Two-orbital test of the Dudarev correction: one electron of one spin, shared between a d orbital and a ligand orbital of equal bare energy, coupling $-t$. The correction, of strength $U_{\rm eff}$, shifts the d level by $\delta=U_{\rm eff}(\tfrac12-n)$, where $n$ is the d occupation. The loop takes $n$, sets $\delta$, fills the lower level and returns its d weight. I ran it at $U_{\rm eff}=8t$ from two starts, 0.45 and 0.55, without mixing.

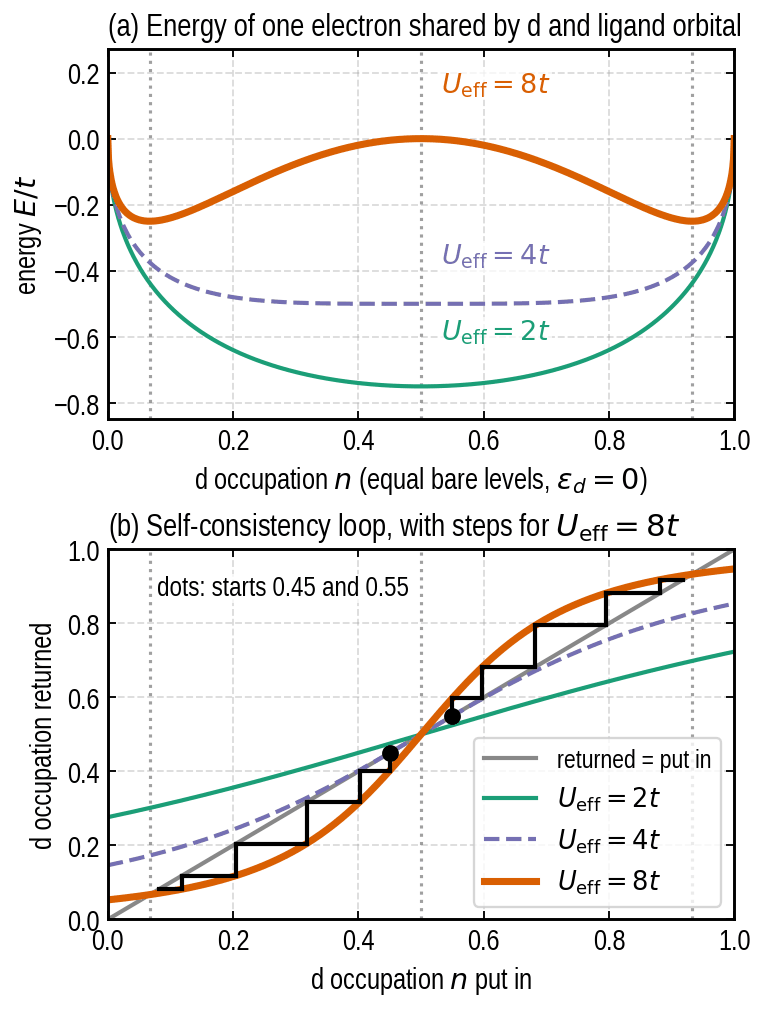

The two runs part company at once. What I notice in (b) is the rhythm of the black staircases: the steps widen as they leave the centre, then shrink towards the outer dotted lines. Nothing in the settings changes along the way, so the curve itself must be setting the pace.

**Test at the centre.** The returned occupation is

$$n_{\rm out}=\tfrac12\left(1-\frac{\delta}{\sqrt{\delta^2+4t^2}}\right),$$

so the slope of the curve is

$$s=\frac{dn_{\rm out}}{dn}=\frac{2U_{\rm eff}t^2}{(\delta^2+4t^2)^{3/2}}.$$

At $n=\tfrac12$, $\delta=0$ and $s=U_{\rm eff}/4t=2$. Each pass should double a small distance from the centre. On the lower staircase, the start is 0.05 away and the first landing is at about 0.40, so 0.10 away. The next is at about 0.32, or 0.18 away: already less than double, as the orange curve bends over.

**Test at the outer crossings.** There the self-consistent solution obeys $\sqrt{\delta^2+4t^2}=U_{\rm eff}/2=4t$, which gives

$$s=\frac{2\cdot 8}{4^3}=\frac14 .$$

Close to either outer solution, each pass removes about three quarters of the remaining error. So the rhythm is explained: slope above 1 drives the loop away, slope below 1 draws it in.

Panel (a) says what the loop is choosing between. Follow the three dotted lines up to the orange curve: the two attracting solutions sit in wells, the repelling one on the hump. A run started at exactly $n=\tfrac12$ would return $\tfrac12$, report zero residual and stop on that hump. The height from well to hump is the energy such a run would miss. So a symmetric start needs a deliberate nudge, and the sign of the nudge picks the well. The leaning itself is the work of the penalty on fractional occupation; without the correction this electron is shared evenly.

**Would mixing rescue the central solution?** Keep a fraction $1-\alpha$ of the old occupation and take $\alpha$ of the new one. A small error is then multiplied by

$$1+\alpha(s-1).$$

With $\alpha=0.3$:

- centre: $1+0.3\times1=1.3$, still growing
- outer solutions: $1-0.3\times0.75=0.775$, still shrinking, but slowly

No $\alpha$ between 0 and 1 turns the centre into an attractor. Damping only delays the escape. It also costs time at the good solutions: two unmixed passes cut a small error to $0.25^2\approx0.06$ of its size, while nine mixed ones leave $0.775^9\approx0.10$. Damping cures loops that overshoot, with $s$ negative. Here every curve in (b) rises, so there is no overshoot to cure. Near the outer solutions the linear estimate even favours going too far: $\alpha=4/3$ makes the multiplier zero.

**One more setting: the stopping tolerance.** The dashed curve, $U_{\rm eff}=4t$, lies almost on the grey diagonal around the centre, and its energy in (a) has a nearly flat floor over the same range. Put in $n=0.40$: then $\delta=0.4t$ and

$$n_{\rm out}=\tfrac12\left(1-\frac{0.4}{\sqrt{4.16}}\right)\approx0.402 .$$

The occupation moves by 0.002 while the solution is still 0.10 away. A tolerance of 0.01 on the change per pass would accept this as converged. The energy would hardly object either, since the floor is so flat.

For the next runs near $U_{\rm eff}=4t$: tighten the tolerance on the occupation. Above it: start from both sides and compare energies. Reducing $\alpha$ does neither job.